Dear colleague,

Two Fermi pockets can superconduct although every pair interaction in them is repulsive, and their gaps then have opposite signs. I set this out for you as a problem with numbers, for a model in which one hole pocket and one electron pocket stand in for those of Ba$_{0.6}$K$_{0.4}$Fe$_2$As$_2$. All its parameters are assumed, so the results belong to the model and not to the compound.

\subsection*{The problem}

Pocket 1 is the hole pocket and pocket 2 the electron pocket. Band energies $\xi$ are measured from a fixed chemical potential. In the shell $|\xi|<E_c=\hbar\omega_c$, pocket $i$ has a constant density of states $N_i$, counted per spin and per formula unit. Singlet pairs of zero total momentum are scattered within pocket $i$ with the matrix element $u_{ii}$, and between the pockets with $u_{12}=u_{21}$. These elements are real, independent of momentum inside the shell and zero outside it. A positive sign means repulsion, and we take $u_{11}\ge 0$, $u_{22}\ge 0$ and $u_{12}>0$. The system is clean and in zero field, and it is to be treated in BCS mean-field theory with no normal self-energy. The assumed values are
\begin{equation}
\begin{gathered}
N_1=2.0\ \mathrm{eV^{-1}},\qquad N_2=1.0\ \mathrm{eV^{-1}},\qquad E_c=40\ \mathrm{meV},\\
u_{11}=0.08\ \mathrm{eV},\qquad u_{22}=0.05\ \mathrm{eV},\qquad u_{12}=0.25\ \mathrm{eV}.
\end{gathered}
\end{equation}

\begin{enumerate}
\item[(a)] Derive the condition for a superconducting transition, and formulas for $T_c$ and for the gap ratio $\Delta_1/\Delta_2$ at $T_c$.
\item[(b)] Evaluate both for pure interband coupling, that is, with $u_{11}$ and $u_{22}$ set to zero.
\item[(c)] Evaluate both with all three repulsions present.
\item[(d)] Find the $u_{12}$ that restores the $T_c$ of part (b) in the presence of $u_{11}$ and $u_{22}$, and the gap ratio that goes with it.
\item[(e)] For pure interband coupling, find the two gaps at $T=0$ and compare their ratio with the ratio at $T_c$.
\end{enumerate}

\subsection*{Solution (a): the gap equation and its attractive eigenvalue}

For a crystal of $M$ formula units the Hamiltonian is
\begin{equation}
H=\sum_{i\mathbf{k}\sigma}\xi_{i\mathbf{k}}\,c^\dagger_{i\mathbf{k}\sigma}c_{i\mathbf{k}\sigma}
+\frac{1}{M}\sum_{ij}u_{ij}B_i^\dagger B_j,
\qquad
B_i=\sum_{\mathbf{k}}c_{i,-\mathbf{k}\downarrow}\,c_{i\mathbf{k}\uparrow},
\end{equation}
where the sum in $B_i$ runs over the shell. In both pockets I take the state $(-\mathbf{k}\downarrow)$ to be the time reverse of $(\mathbf{k}\uparrow)$. The arbitrary phases of the Bloch states then cancel in $B_i$, so that the relative sign of the two gaps has a definite meaning. I define the gaps by
\begin{equation}
\Delta_i=-\frac{1}{M}\sum_j u_{ij}\langle B_j\rangle .
\label{eq:def}
\end{equation}
Up to a constant, the mean-field interaction is $-\sum_i(\Delta_iB_i^\dagger+\Delta_i^*B_i)$. In the basis $(c_{i\mathbf{k}\uparrow},\,c^\dagger_{i,-\mathbf{k}\downarrow})$ each momentum is then governed by the matrix
\begin{equation}
h=\begin{pmatrix}\xi&-\Delta_i\\-\Delta_i^*&-\xi\end{pmatrix},
\qquad h^2=E_i^2\,\mathbf{1},\qquad E_i=\sqrt{\xi^2+|\Delta_i|^2}.
\end{equation}
Since the eigenvalues of $h$ are $\pm E_i$, its Fermi function is $f(h)=\frac12\mathbf{1}-(h/2E_i)\tanh(E_i/2k_BT)$. The upper off-diagonal element of $f(h)$ is the pair amplitude,
\begin{equation}
\langle c_{i,-\mathbf{k}\downarrow}\,c_{i\mathbf{k}\uparrow}\rangle=\frac{\Delta_i}{2E_i}\tanh\frac{E_i}{2k_BT}.
\end{equation}
We insert this in Eq.~\eqref{eq:def} and replace $M^{-1}\sum_{\mathbf{k}}$ by $N_j\int d\xi$ over the shell. The integrand is even in $\xi$, so the hole pocket and the electron pocket enter in the same form:
\begin{equation}
\Delta_i=-\sum_j u_{ij}N_j\Delta_j\int_0^{E_c}\frac{d\xi}{E_j}\tanh\frac{E_j}{2k_BT}.
\label{eq:gap}
\end{equation}
Each product $u_{ij}N_j$ has the unit $\mathrm{eV}\times\mathrm{eV^{-1}}$ and is a pure number, as is the integral.

The transition temperature is the highest temperature at which Eq.~\eqref{eq:gap}, linearised in the gaps, has a nonzero solution. On linearising, $E_j$ becomes $\xi$, and both pockets share the integral
\begin{equation}
L=\int_0^{X}\frac{\tanh x}{x}\,dx,\qquad X=\frac{E_c}{2k_BT}.
\end{equation}
With the scaled gaps $y_i=\sqrt{N_i}\,\Delta_i$ the linearised equation becomes a symmetric eigenvalue problem,
\begin{equation}
\Lambda\begin{pmatrix}y_1\\y_2\end{pmatrix}=\frac1L\begin{pmatrix}y_1\\y_2\end{pmatrix},
\qquad
\Lambda=-\begin{pmatrix}a&g\\g&b\end{pmatrix},
\label{eq:lin}
\end{equation}
with the dimensionless couplings
\begin{equation}
a=u_{11}N_1,\qquad b=u_{22}N_2,\qquad g=u_{12}\sqrt{N_1N_2}.
\end{equation}
As $T$ falls from infinity to zero, $L$ rises monotonically from zero to infinity. A positive eigenvalue of $\Lambda$ therefore equals $1/L$ at one temperature, and a negative or zero eigenvalue at none. In this sign convention, an attractive eigenvalue is a positive one.

The characteristic equation and its roots are
\begin{equation}
(\lambda+a)(\lambda+b)=g^2,
\label{eq:char}
\end{equation}
\begin{equation}
\lambda_\pm=-\frac{a+b}{2}\pm\sqrt{\frac{(a-b)^2}{4}+g^2}.
\label{eq:roots}
\end{equation}
Because $a,b\ge0$ and $g>0$, the lower root $\lambda_-$ is negative. The upper root is thus positive if and only if the product of the roots is negative. That product is
\begin{equation}
\lambda_+\lambda_-=ab-g^2=N_1N_2\,(u_{11}u_{22}-u_{12}^2),
\end{equation}
so the model has a transition if and only if
\begin{equation}
u_{12}^2>u_{11}u_{22}.
\label{eq:crit}
\end{equation}
You will notice that the densities of states and the cutoff have dropped out of this condition. The interband repulsion has to exceed the geometric mean of the two intraband repulsions.

The first row of Eq.~\eqref{eq:lin} gives $y_1/y_2=-g/(\lambda_++a)$. When Eq.~\eqref{eq:crit} holds, $\lambda_++a$ and $\lambda_++b$ are both positive, and Eq.~\eqref{eq:char} lets us replace $g$ by the square root of their product. Returning to the gaps, we obtain their ratio in the limit $T\to T_c$:
\begin{equation}
\frac{\Delta_1}{\Delta_2}=-\frac{u_{12}N_2}{\lambda_++a}
=-\sqrt{\frac{N_2}{N_1}}\;\sqrt{\frac{\lambda_++b}{\lambda_++a}}.
\label{eq:ratio}
\end{equation}
The ratio is negative. Each gap is constant on its own pocket and the sign changes between the pockets: this is the $s_\pm$ solution. You can see the need for the sign change in the quadratic form
\begin{equation}
y^{T}\Lambda y=-a\,y_1^2-b\,y_2^2-2g\,y_1y_2 ,
\end{equation}
which must be positive for an eigenvector with a positive eigenvalue. The first two terms cannot be positive, and the third is positive when $y_1y_2<0$.

To find $T_c$ we need $L$ as a function of temperature. Integration by parts gives
\begin{equation}
L=\tanh X\,\ln X-\int_0^X\frac{\ln x}{\cosh^2x}\,dx .
\end{equation}
As $X\to\infty$ the last integral tends to the known value $-\ln(4e^\gamma/\pi)$, where $\gamma$ is Euler's constant, so $L-\ln X$ tends to $\ln(4e^\gamma/\pi)$. The derivative of $L-\ln X$ is $-(1-\tanh X)/X$. Integrating it back from infinity yields
\begin{equation}
L=\ln\frac{2e^\gamma E_c}{\pi k_BT}+R,\qquad
R=\int_X^\infty\frac{1-\tanh x}{x}\,dx<\frac{e^{-2X}}{X},
\label{eq:L}
\end{equation}
where the bound follows from $1-\tanh x<2e^{-2x}$ and $1/x\le 1/X$. For $k_BT_c\ll E_c$ we drop $R$, and the condition $L=1/\lambda_+$ gives
\begin{equation}
k_BT_c=\frac{2e^\gamma}{\pi}\,E_c\,e^{-1/\lambda_+},\qquad \frac{2e^\gamma}{\pi}=1.134.
\label{eq:Tc}
\end{equation}
Keeping $R$ would multiply this result by $e^{R}$, with $R$ taken at the root of the full equation $L=1/\lambda_+$.

\subsection*{Solution (b): pure interband coupling}

For $a=b=0$ the eigenvalues are $\pm g$, so any $u_{12}>0$ produces a transition. Equations~\eqref{eq:Tc} and \eqref{eq:ratio} reduce to
\begin{equation}
k_BT_c=\frac{2e^\gamma}{\pi}\,\hbar\omega_c\exp\left(-\frac{1}{u_{12}\sqrt{N_1N_2}}\right),
\qquad
\left.\frac{\Delta_1}{\Delta_2}\right|_{T_c}=-\sqrt{\frac{N_2}{N_1}}.
\label{eq:pure}
\end{equation}
With our data the coupling is
\begin{equation}
g=(0.25\ \mathrm{eV})\sqrt{(2.0\ \mathrm{eV^{-1}})(1.0\ \mathrm{eV^{-1}})}=0.3536,
\end{equation}
and hence
\begin{equation}
k_BT_c=1.134\times(40\ \mathrm{meV})\times e^{-2.828}=2.68\ \mathrm{meV}.
\end{equation}
Dividing by $k_B=0.08617\ \mathrm{meV/K}$, we find
\begin{equation}
T_c=31.1\ \mathrm{K},\qquad \Delta_1/\Delta_2=-0.707.
\end{equation}
The hole pocket has the larger density of states and the smaller gap. This follows from Eq.~\eqref{eq:gap}: with pure interband coupling, the gap on each pocket is generated by the states of the other.

Solving $L=1/g$ numerically with the full integral gives $X=7.46$. By the bound in Eq.~\eqref{eq:L}, dropping $R$ has then changed $T_c$ by less than one part in a million.

\subsection*{Solution (c): all three repulsions}

The threshold set by Eq.~\eqref{eq:crit} is
\begin{equation}
\sqrt{u_{11}u_{22}}=\sqrt{(0.08\ \mathrm{eV})(0.05\ \mathrm{eV})}=0.0632\ \mathrm{eV}.
\end{equation}
Our $u_{12}=0.25$~eV exceeds it, so the transition survives. The intraband couplings are
\begin{equation}
\begin{aligned}
a&=(0.08\ \mathrm{eV})(2.0\ \mathrm{eV^{-1}})=0.16,\\
b&=(0.05\ \mathrm{eV})(1.0\ \mathrm{eV^{-1}})=0.050,
\end{aligned}
\end{equation}
and Eq.~\eqref{eq:roots} gives
\begin{equation}
\lambda_+=-0.1050+0.3578=0.2528,\qquad \lambda_-=-0.4628.
\end{equation}
From Eq.~\eqref{eq:Tc},
\begin{equation}
k_BT_c=1.134\times(40\ \mathrm{meV})\times e^{-3.956}=0.868\ \mathrm{meV},
\qquad T_c=10.1\ \mathrm{K}.
\end{equation}
Here $X$ is larger than in part (b), so the bound on $R$ is smaller still. The gap ratio at $T_c$ is
\begin{equation}
\frac{\Delta_1}{\Delta_2}=-\frac{(0.25\ \mathrm{eV})(1.0\ \mathrm{eV^{-1}})}{0.4128}=-0.606.
\end{equation}
The intraband repulsions lower the eigenvalue by 28\% and, through the exponential, lower $T_c$ by 68\%. Since $a>b$, the last factor in Eq.~\eqref{eq:ratio} is less than one, and the hole gap shrinks relative to the electron gap.

\subsection*{Solution (d): restoring the transition temperature}

At fixed $E_c$, equal transition temperatures require equal eigenvalues. We therefore demand $\lambda_+=\lambda_0$, where $\lambda_0=0.3536$ is the eigenvalue of part (b), and solve Eq.~\eqref{eq:char} for the new interband repulsion:
\begin{equation}
u_{12}'=\sqrt{\frac{(\lambda_0+a)(\lambda_0+b)}{N_1N_2}}
=\sqrt{\frac{0.5136\times 0.4036}{(2.0\ \mathrm{eV^{-1}})(1.0\ \mathrm{eV^{-1}})}}
=0.322\ \mathrm{eV}.
\end{equation}
Equation~\eqref{eq:ratio} now gives $\Delta_1/\Delta_2=-0.627$ at $T_c$, against $-0.707$ in part (b). The two parameter sets share $N_1$, $N_2$, $E_c$ and $T_c$ and differ in their gap ratio. Thus you cannot deduce $u_{12}$ from $T_c$ alone, even when you know the cutoff and both densities of states.

You can see the two parameter sets reach the same $T_c$ of 31.1 K where the curves cross the horizontal line, at $u_{12}=0.25$ eV for pure interband coupling and at $u_{12}'=0.322$ eV with $u_{11}=0.08$ eV and $u_{22}=0.05$ eV. Both curves show $T_c$ from Eq.~\eqref{eq:Tc} against $u_{12}$, with $N_1$, $N_2$ and $E_c$ held at their assumed values. With the intraband repulsions there is no transition below $\sqrt{u_{11}u_{22}}=0.0632$ eV, and $T_c$ stays exponentially small for some way above this threshold.

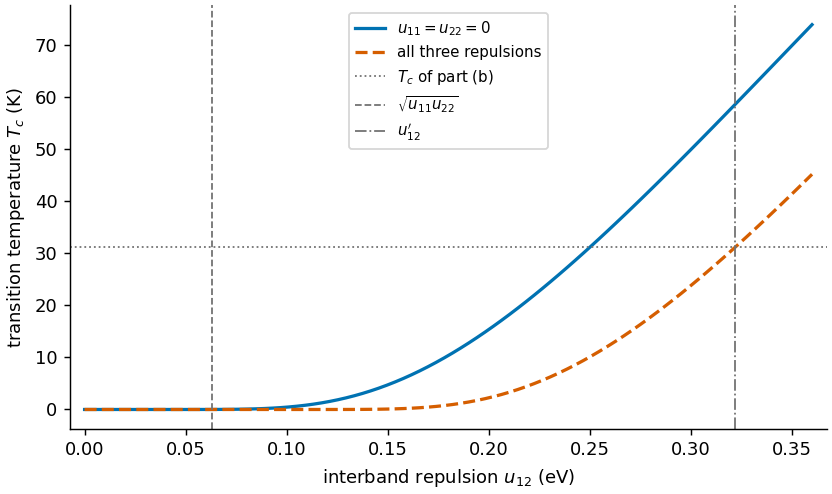

\subsection*{Solution (e): the gaps at zero temperature}

We return to $u_{11}=u_{22}=0$ and $u_{12}=0.25$~eV. At $T=0$ the hyperbolic tangent in Eq.~\eqref{eq:gap} equals one. With $d_i=|\Delta_i|/E_c$ the integral for pocket $i$ becomes $\ell_i=\ell(d_i)$, where
\begin{equation}
\ell(d)=\int_0^1\frac{dx}{\sqrt{x^2+d^2}}=\operatorname{arsinh}\frac1d .
\label{eq:ell}
\end{equation}
The first gap equation reads $\Delta_1=-u_{12}N_2\ell_2\Delta_2$, so the signs are again opposite. The magnitudes obey
\begin{equation}
d_1=u_{12}N_2\,d_2\,\ell_2,\qquad d_2=u_{12}N_1\,d_1\,\ell_1 .
\label{eq:zero}
\end{equation}
For nonzero gaps, the product and the quotient of these equations give
\begin{equation}
g^2\ell_1\ell_2=1,\qquad N_1d_1^2\,\ell_1=N_2d_2^2\,\ell_2 .
\label{eq:pq}
\end{equation}

The function $\ell(d)$ decreases with $d$, whereas $d\,\ell(d)$ increases. Indeed, the derivative of the latter is $\ell(d)-1/\sqrt{1+d^2}$, which is positive because the integral in Eq.~\eqref{eq:ell} exceeds the least value of its integrand. The second of Eqs.~\eqref{eq:zero} therefore makes $d_2$ an increasing function of $d_1$. Consequently $g^2\ell_1\ell_2$ falls monotonically from infinity to zero as $d_1$ grows, and it passes through one at a single point. Solving numerically for that point, I find
\begin{equation}
d_1=0.09543,\qquad d_2=0.1453,\qquad \ell_1=3.045,\qquad \ell_2=2.627.
\end{equation}
We multiply by $E_c=40$~meV and choose the free overall phase so that $\Delta_2$ is positive:
\begin{equation}
\Delta_1(0)=-3.82\ \mathrm{meV},\qquad
\Delta_2(0)=5.81\ \mathrm{meV},\qquad
\frac{\Delta_1(0)}{\Delta_2(0)}=-0.657.
\end{equation}

The gaps are more unequal than at $T_c$, and Eqs.~\eqref{eq:pq} show why. Since $d^2\ell(d)$ increases with $d$, the inequality $N_1>N_2$ forces $d_1<d_2$ and hence $\ell_1>\ell_2$. It follows that
\begin{equation}
\left|\frac{\Delta_1(0)}{\Delta_2(0)}\right|=\sqrt{\frac{N_2}{N_1}}\;\sqrt{\frac{\ell_2}{\ell_1}}<\sqrt{\frac{N_2}{N_1}} .
\end{equation}

The same equations give $\ell_1>1/g>\ell_2$. A single band with an attractive coupling of strength $g$ and the same cutoff has the same $T_c$, and its zero-temperature gap $\Delta_s$ obeys $\ell(\Delta_s/E_c)=1/g$. The two gaps therefore lie on either side of
\begin{equation}
\Delta_s=\frac{E_c}{\sinh(1/g)}=4.75\ \mathrm{meV}.
\end{equation}
In terms of the $T_c$ of part (b), the ratio $2|\Delta(0)|/k_BT_c$ is 2.85 on the hole pocket and 4.34 on the electron pocket, against 3.54 for the single band.

Suppose, finally, that you read $(\Delta_1/\Delta_2)^2$ as $N_2/N_1$, whose value in the model is 0.500. By Eq.~\eqref{eq:ratio}, this reading is correct at $T_c$ if and only if $u_{11}N_1=u_{22}N_2$, a condition that includes pure interband coupling. Applied to the gaps at $T_c$ in part (c) it would give you 0.367, and applied to the zero-temperature gaps of part (e) it would give you 0.431.

With best regards